Thomas double scattering in muonium formation and the second-Born limit

1. The process and the result

A fast positive muon captures the electron of a hydrogen atom at rest, μ⁺ + H(1s) → Mu(1s) + p, where Mu is muonium. We use atomic units: ħ, the electron mass m and e²/4πε₀ equal 1, lengths are in Bohr radii a₀, and speeds are in units of αc, the fine-structure constant times the speed of light. The muon has mass M and speed v.

In the nonrelativistic second Born approximation at large v, the angular distribution of the muonium has a peak at the laboratory angle

θ_T = (m/M) sin 60°,   (1)

and the 1s → 1s cross section is

σ = σ_OBK (C + 5πv/2¹²),   C = 109/384 + (5/512) ln 3 = 0.295.   (2)

Here σ_OBK = 2¹⁸π/(5v¹²) is the large-v form of the first-order, or Oppenheimer–Brinkman–Kramers, cross section. Terms in the bracket that vanish as v → ∞ are dropped. The second term of (2) is the Thomas term, σ_T = 64π²/v¹¹.

With the muon mass M = 0.1134 amu, equation (1) gives 4.19 mrad. For a proton projectile it gives 0.47 mrad. Equation (2) and the kinetic energy Mv²/2 give these values for the muon:

v = 20:  energy 1.13 MeV,  σ/σ_OBK = 0.371,  σ = 4.18 × 10⁻²⁸ cm²,  σ_T/σ = 0.207
v = 30:  energy 2.53 MeV,  σ/σ_OBK = 0.410,  σ = 3.56 × 10⁻³⁰ cm²,  σ_T/σ = 0.281
v = 40:  energy 4.50 MeV,  σ/σ_OBK = 0.448,  σ = 1.23 × 10⁻³¹ cm²,  σ_T/σ = 0.342

Route A derives (1) and (2) in momentum space, where the peak comes from a resonant energy denominator. Route B derives them in coordinate space, where it comes from a path of stationary phase. Both start from section 2, and neither uses a result of the other.

2. The common starting point

The proton is fixed at the origin. The muon follows the straight line R(t) = b + vt ẑ, where the impact parameter b is a vector perpendicular to the beam direction ẑ. The letter of a vector stands for its length wherever a scalar is needed. With V(r) = −1/r, the electron feels V_p = V(r) from the proton and V_μ = V(r − R(t)) from the muon.

We take m/M → 0 in the bound states, so both atoms have the orbital φ(r) = exp(−r)/√π and the energy −1/2. The initial and final states are

ψ_i = φ(r) exp(it/2),
ψ_f = φ(r − R(t)) exp(ivz − iv²t/2 + it/2).

The extra phase in ψ_f carries the momentum and kinetic energy of an electron that moves with the muon.

The capture amplitude is −i ∫dt ⟨Ψ_f|V_μ|ψ_i⟩, where Ψ_f is the solution of the full problem that tends to ψ_f at late times, apart from a logarithmic Coulomb phase that we ignore. We iterate the integral equation for Ψ_f once and use the free propagator U(τ) = exp(iτ∇²/2) between the two interactions. This defines the second Born amplitude a = a₁ + a₂:

a₁ = −i ∫dt ⟨ψ_f(t)|V_μ(t)|ψ_i(t)⟩,   (3)

a₂ = −∫ds ∫dτ ⟨ψ_f(s + τ)|V_p U(τ) V_μ(s)|ψ_i(s)⟩.   (4)

The times t and s run over the whole real axis, and τ runs from 0 to ∞. In (4) the muon strikes the electron at time s, the electron flies freely for a time τ, and the proton then deflects it.

The cross section is σ = ∫d²b |a|². The momentum Q conjugate to b is the transverse momentum of the outgoing muonium, so its laboratory angle is θ = Q/(Mv) for m/M → 0.

3. Route A: momentum space

Step A1. Transforms. Define T(Q) by

a(b) = −(i/v) ∫ d²Q/(2π)² exp(iQ·b) T(Q).   (5)

Parseval's theorem gives σ = (1/(4π²v²)) ∫d²Q |T|². With F[f](k) = ∫d³r exp(−ik·r) f(r), the transforms we need are

F[φ] = 8√π/(1 + k²)²,   F[Vφ] = −4√π/(1 + k²),   F[V] = −4π/k².

Introduce the two vectors

P₁ = (v/2)ẑ − Q,   P₂ = (v/2)ẑ + Q.

Their sum is vẑ, and they have the same length P, with P² = Q² + v²/4. Since d²Q = π d(P²) after the azimuthal integration, σ = (1/(4πv²)) ∫d(P²) |T|², starting from P² = v²/4.

Step A2. First order. Expand the initial orbital in (3) in plane waves of momentum k. The space integral gives F[Vφ](k − vẑ) exp[i(k − vẑ)·R(t)]. The time integral then gives 2πδ(vk_z − v²/2), so k = P₂ and k − vẑ = −P₁. Comparison with (5) yields

T₁ = F[φ](P₂) F[Vφ](P₁) = −32π/(1 + P²)³.   (6)

This amplitude alone gives the cross section 256π/[5v²(1 + v²/4)⁵], whose large-v form is σ_OBK.

Step A3. Second order. In (4), let k_i be the electron's initial momentum, k_f its final momentum relative to the muon, and q the momentum it receives from the muon. Between the collisions its momentum is k_i + q.

The integral over s gives 2πδ(vq_z − vk_fz − v²/2), and the dependence on b is exp[i(k_f − q)·b]. Hence q = P₁ + k_f. The proton has to bring the momentum to vẑ + k_f, so it supplies P₂ − k_i. What remains is

T₂ = −i ∫dτ ∫ d³k_i d³k_f/(2π)⁶ F[φ](k_i) F[φ](k_f) F[V](P₁ + k_f) F[V](P₂ − k_i) exp(iDτ).   (7)

Here D = −1/2 + vq_z − (k_i + q)²/2 is the energy available after the first collision minus the kinetic energy of the flight. Inserting q gives

D = Δ + P₂·k_f − P₁·k_i − [(k_i + k_f)² + 1]/2,   Δ = (v² − P²)/2.   (8)

The orbitals weight momenta k_i and k_f of order 1, whereas P ≥ v/2 is large. We therefore set both factors F[V] equal to −4π/P² and drop the last term of (8). Each momentum integral is then an inverse Fourier transform that returns the orbital at the distance Pτ:

T₂ = −i (16π²/P⁴) ∫dτ exp(iΔτ) φ(Pτ)².

Since φ(Pτ)² = exp(−2Pτ)/π, the result is

T₂ = 32π/[P⁴ (v² − P² + 4iP)].   (9)

Step A4. The peak. For large v, equation (9) resonates at P = v, where the flight between the collisions conserves energy. The vectors P₁, P₂ and vẑ then form an equilateral triangle.

The electron leaves the muon with momentum P₁, that is, with speed v at 60° to the beam. In the muon's frame its velocity turns from −vẑ to P₁ − vẑ = −P₂, a deflection of 60°. The proton turns it through another 60°, from P₁ to vẑ, so that it travels with the muon.

At the resonance Q² = v² − v²/4, so Q = v sin 60°. Dividing by Mv gives (1). The resonant factor in |T₂|² falls to half its height at P² = v² ± 4v, which makes the half-width in angle 8θ_T/(3v).

The peak narrows and moves closer to θ_T = 4.19 mrad as the speed rises, while the first-order amplitude alone falls smoothly through this angle. The curves show dσ/dΩ = M²|T₁ + T₂|²/(4π²) from (6) and (9) for the muon at v = 20, 30 and 40, with the result of T₁ alone at the highest speed. The dip near Q = v/2, or θ = 2.4 mrad, lies where the real part of T₂ cancels T₁.

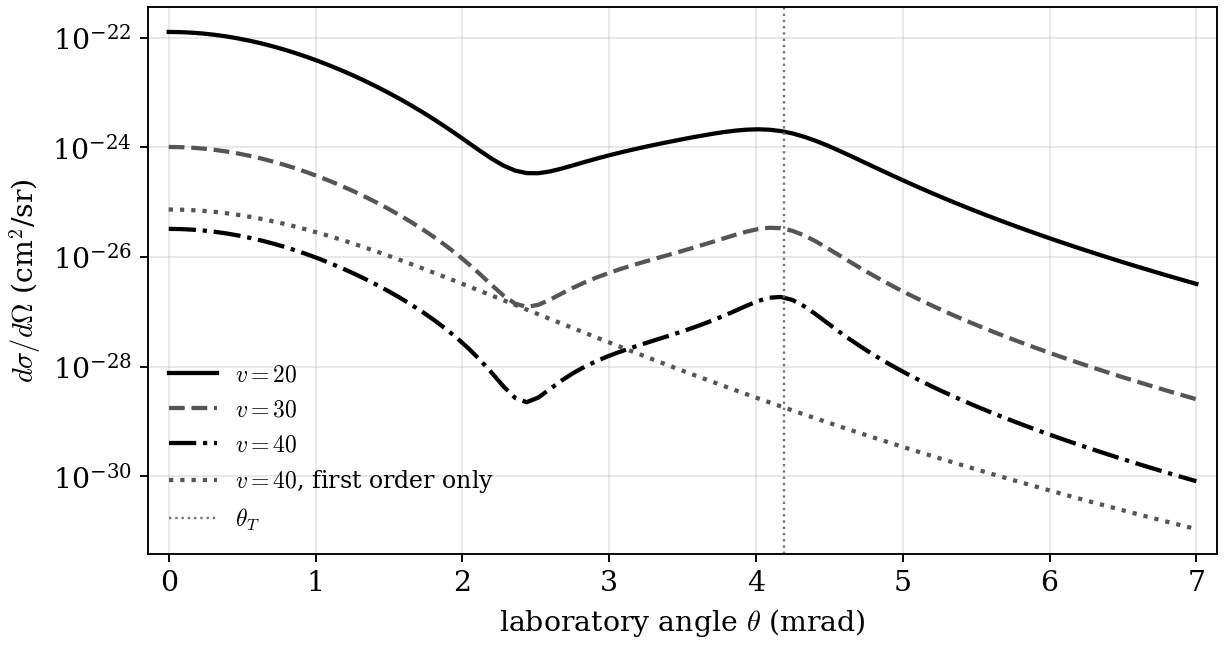

Step A5. The cross section. Put x = P²/v² and η = 4/v. The squared modulus of the resonant denominator in (9) is v⁴ times

(x − 1)² + η²x = (x − 1 + η²/2)² + η²(1 − η²/4).

Replacing 4iP by 4iv thus changes the peak area by a relative amount of order η², which does not affect (2). We make this replacement and drop the 1 beside P² in (6). Then

σ = (256π/v¹²) I,   I = ∫dx x⁻⁴ |1/x + 1/(x − 1 − iη)|²,   (10)

with x running from 1/4 to ∞. As η → 0, the pieces of I reduce to principal values over the same range:

S_n = PV ∫ dx/[xⁿ(1 − x)].

The antiderivative ln|x/(1 − x)| gives S₁ = ln 3. The identity 1/[xⁿ⁺¹(1 − x)] = 1/xⁿ⁺¹ + 1/[xⁿ(1 − x)] shows that raising n by one adds 4ⁿ/n. Therefore

S₂ = ln 3 + 4,   S₃ = ln 3 + 12,   S₄ = ln 3 + 100/3,   S₅ = ln 3 + 292/3.

The square of the first-order term contributes ∫dx x⁻⁶ = 2¹⁰/5 to I. The interference term contributes −2S₅.

In the square of the second-order term, ∫dx x⁻⁴/[(x − 1)² + η²], write x⁻⁴ = 1 + (x⁻⁴ − 1). The first part gives [π − arctan(4η/3)]/η, which becomes π/η − 4/3 for small η. Because x⁻⁴ − 1 = (1 − x)(x⁻¹ + x⁻² + x⁻³ + x⁻⁴), the second part tends to S₁ + S₂ + S₃ + S₄ = 4 ln 3 + 148/3. Adding all contributions,

I = π/η + 872/15 + 2 ln 3.   (11)

The first-order value 2¹⁰/5 corresponds to σ_OBK. Dividing (11) by it and inserting η = 4/v gives (2).

Step A6. The terms dropped in step A3. A relative change of order 1/v in the peak area would add to C, so we check the first corrections. With τ of order 1/v, they multiply the simplified integrand of (7) by

1 − 2P₁·k_f/P² + 2P₂·k_i/P² − iτ[(k_i + k_f)² + 1]/2.

In the Fourier integrals each k becomes ±i times a gradient acting on the real function φ. All three corrections are therefore imaginary, while the leading term φ(Pτ)² is real. By Parseval's theorem in the variables Δ and τ, the peak area is proportional to the τ integral of the squared modulus of their sum. It is unchanged at relative order 1/v.

4. Route B: coordinate space

Step B1. Differential equations in the impact parameter. Place the proton at a general point X and let the muon follow Y + vt ẑ, keeping the phase factor of ψ_f as it is. The impact parameter is the transverse part of Y − X.

A common transverse shift of X and Y leaves (3) and (4) unchanged. A common shift z₀ along the beam multiplies them by exp(−ivz₀). A shift z₀ of Y alone along the beam is undone by moving the origin of time by z₀/v, which leaves the factor exp(−ivz₀/2). Each amplitude therefore equals exp[−iv(X_z + Y_z)/2] times a function of b. On such a function, −∇² with respect to X and −∇² with respect to Y both act as the operator

L = v²/4 − ∇_b².

In a₁ the point Y enters through the product Vφ, and X through the initial orbital. These functions obey

(1 − ∇²)φ = −2Vφ,   (1 − ∇²)(Vφ) = −4√π δ³(r).

Apply 1 + L once through Y and twice through X. The two functions turn into −4√π δ³(r − R(t)) and 8√π δ³(r), where we have returned to X = 0 and Y = b. The remaining time integral is ∫dt exp(iv²t/2) δ³(R(t)) = δ²(b)/v, so

(1 + L)³ a₁ = (32πi/v) δ²(b).   (12)

For large v we replace 1 + L by L.

In a₂ both points enter through a potential and through an orbital. The amplitude varies on the length 1/v and the orbitals vary on the length 1, so at leading order we let the derivatives act on the potentials. Since −∇²V = −4πδ³(r), applying L once through Y and once through X gives

L² a₂ = a_c,   (13)

where the contact amplitude a_c is (4) with each potential replaced by −4π times a delta function at its centre.

Step B2. The stationary path. In a_c the electron travels from R(s) to the origin. The kernel of U(τ) over a distance r is (2πiτ)^(−3/2) exp(ir²/(2τ)), so

a_c = −16π² ∫ds ∫dτ φ(R(s)) φ(R(s + τ)) (2πiτ)^(−3/2) exp(iΦ − iτ/2),   (14)

with the rapid phase

Φ = v²(s + τ)/2 + (b² + v²s²)/(2τ)
  = v²(s + τ/2)²/(2τ) + κ²τ/2 + b²/(2τ).

Here κ = √3 v/2. The phase is stationary at s = −τ/2 and τ = b/κ.

At the first collision the muon is therefore at b − (b/√3)ẑ, and at the second it is at b + (b/√3)ẑ. These two points and the proton form an equilateral triangle of side ℓ = 2b/√3 = vτ. The electron runs along one side with speed v, at 60° to the beam, while the muon runs along another. In the muon's frame the electron arrives along −ẑ and leaves parallel to the third side, a turn of 60°. The proton then turns it through 60° into the beam direction.

Step B3. The contact amplitude. We evaluate the slowly varying orbitals at the stationary point, where their product is φ(ℓ)² = exp(−4b/√3)/π. We drop the phase τ/2, which is of order 1/v there.

The Fresnel integral over s equals √(2πiτ)/v. The integral over τ is a standard representation of the modified Bessel function K₀:

∫ (dτ/τ) exp[iκ²τ/2 + ib²/(2τ)] = 2K₀(−iκb).

Together they give a_c = (16i/v) exp(−4b/√3) K₀(−iκb). For large argument, K₀(y) behaves as √(π/(2y)) exp(−y). To leading order in 1/v the real exponential can thus be absorbed into the argument:

a_c = (16i/v) K₀(λb),   λ = 4/√3 − iκ.   (15)

Step B4. Solving the equations. Use the scaled variable ρ = vb, so that L = v²Λ with Λ = 1/4 − ∇_ρ². The function

g(β) = K₀(√β ρ)/(2π),   Re √β > 0,

is the solution of (β − ∇_ρ²) g = δ²(ρ) that vanishes at large ρ. Define, at β = 1/4,

u₁ = g,   u₂ = −∂g/∂β,   u₃ = (1/2) ∂²g/∂β².

Differentiating the equation for g shows that Λu₁ = δ²(ρ), Λu₂ = u₁ and Λu₃ = u₂. Equation (12) therefore has the solution a₁ = (32πi/v⁵) u₃.

Equation (15) reads a_c = (32πi/v) w, where w = g(γ) and γ = λ²/v². To first order in 1/v, γ = −3/4 − iη with η = 4/v. The function w obeys Λw = δ²(ρ) + ζw, where ζ = 1/4 − γ = 1 + iη. Applying Λ twice confirms that (w − u₁)/ζ² − u₂/ζ is mapped to w, so this combination solves (13). The whole amplitude is

a = (32πi/v⁵) [u₃ − u₂/ζ + (w − u₁)/ζ²].   (16)

Step B5. The peak and the Thomas term. The functions u_n fall off as exp(−vb/2) times a power of b. For b ≫ 1/v the amplitude is carried by w, which is an outgoing wave exp(iκb) in the impact-parameter plane. Its phase gradient is the transverse momentum, Q = κ = v sin 60°. Dividing by Mv gives (1).

The large-argument form of K₀ gives the capture probability in this region:

|a|² = 256π exp(−8b/√3)/(√3 v¹¹ b).   (17)

Integrating it with the weight 2πb db gives σ_T = 64π²/v¹¹.

The first corrections in 1/v to this wave are imaginary relative to it. A derivative moved from the rapid phase to a real orbital loses a factor i. The next term of the stationary-phase expansion of a real envelope carries a factor i. The binding phase τ/2 and the absorption of the exponential in (15) change the phase at that order. Hence (17) has no correction of relative order 1/v that would add to C.

Step B6. The whole cross section. Write (f, h) = 4π ∫d²ρ f h, without complex conjugation. Then σ is 256π/v¹² times the product of the square bracket in (16) with its complex conjugate.

Multiply the equation for g(β) by g(γ), subtract the same expression with β and γ exchanged, and integrate. By Green's identity the Laplacians cancel. The delta functions leave the limit of g(γ) − g(β) at ρ → 0, which follows from K₀(y) = −ln y + constant at small y. With principal logarithms, and for general β and γ,

(g(β), g(γ)) = (ln β − ln γ)/(β − γ).   (18)

Every product we need follows from (18). For positive β and γ its right side equals the integral of 1/[ξβ + (1 − ξ)γ] over ξ from 0 to 1. Differentiating this form in both parameters and setting β = γ = 1/4 gives

(u_j, u_n) = 4^(j + n − 1)/(j + n − 1).

Differentiating (18) in β alone, at β = 1/4 and γ = −3/4 − iη with η → 0, gives

Re (u₁, w) = −ln 3,   Re (u₂, w) = −4 − ln 3,   Re (u₃, w) = −12 − ln 3.

Taking the two parameters in (18) to be γ and its complex conjugate gives

(w*, w) = [π − arctan(4η/3)]/η,

which becomes π/η − 4/3 for small η.

This last product is divided by |ζ|⁴ = (1 + η²)², which changes it by an amount of order η. The other products stay finite as η → 0. We may therefore set ζ = 1 and write the bracket of (16) as u + w, with u = u₃ − u₂ − u₁. Its pieces are

(u, u) = 2¹⁰/5 + 64/3 + 4 − 128 − 128/3 + 16,
2 Re (u, w) = −16 + 2 ln 3.

Adding (w*, w) gives

σ = (256π/v¹²) (πv/4 + 872/15 + 2 ln 3).   (19)

The first-order amplitude alone has (u₃, u₃) = 2¹⁰/5, which gives σ_OBK. Dividing (19) by σ_OBK gives (2).

5. What each route assumes

Both routes take the electron to be nonrelativistic and spinless, bound by point Coulomb charges, with no coupling to radiation. Both expand in 1/v, so the premises on the speed are 1 ≪ v ≪ 1/α. The two terms of (2) are equal at v = 2¹²C/(5π) = 76.8, which is 0.56 of the speed of light. The dominance of the v⁻¹¹ term is therefore a statement about the limit v → ∞ of the nonrelativistic model. At the three speeds listed in section 1 it is the smaller of the two terms.

Both routes take m/M → 0, with a fixed proton, a straight muon path and equal binding energies. The projectile mass then enters through θ = Q/(Mv) and drops out of σ. Under the same premises, (2) holds for p + H at the same speed.

Both routes leave out the repulsion between muon and proton. On the straight path it is a function of time alone and multiplies the electron's wave function by a phase, so it leaves |a(b)|² and (2) unchanged. The angle (1) is the deflection produced by the momentum exchanged through the electron.

Both routes stop the Born series at (4), with free motion between the two collisions. The constant C is the constant of this second-order amplitude.

Route A assumes in addition that the integral (7) is governed by orbital momenta k_i and k_f much smaller than v. This allows the potentials to be taken at fixed momentum transfer and the energy D to be made linear in the orbital momenta. The linear terms must be kept: they supply the 4iP in (9), without which the integral over the peak would diverge. This route gives the shape and width of the angular peak.

Route B assumes in addition that the orbitals vary slowly over the electron's wavelength, which is of order 1/v. This allows the derivatives in (13) to act on the potentials and the orbitals in (14) to be taken at the stationary point. This route gives the positions of the two collisions and the dependence on impact parameter. By (17) the Thomas term is collected from b of order 1, while the first-order amplitude u₃ is confined to b of order 1/v.

The two extra premises are Fourier counterparts, since an orbital whose momenta are small compared with v varies slowly over the length 1/v. In both routes the flight is cut off by the product of the two orbitals, exp(−2Pτ) at P = v in route A and exp(−2ℓ) at ℓ = vτ in route B. This factor fixes η = 4/v, and the term π/η in the cross section turns the power v⁻¹² into v⁻¹¹.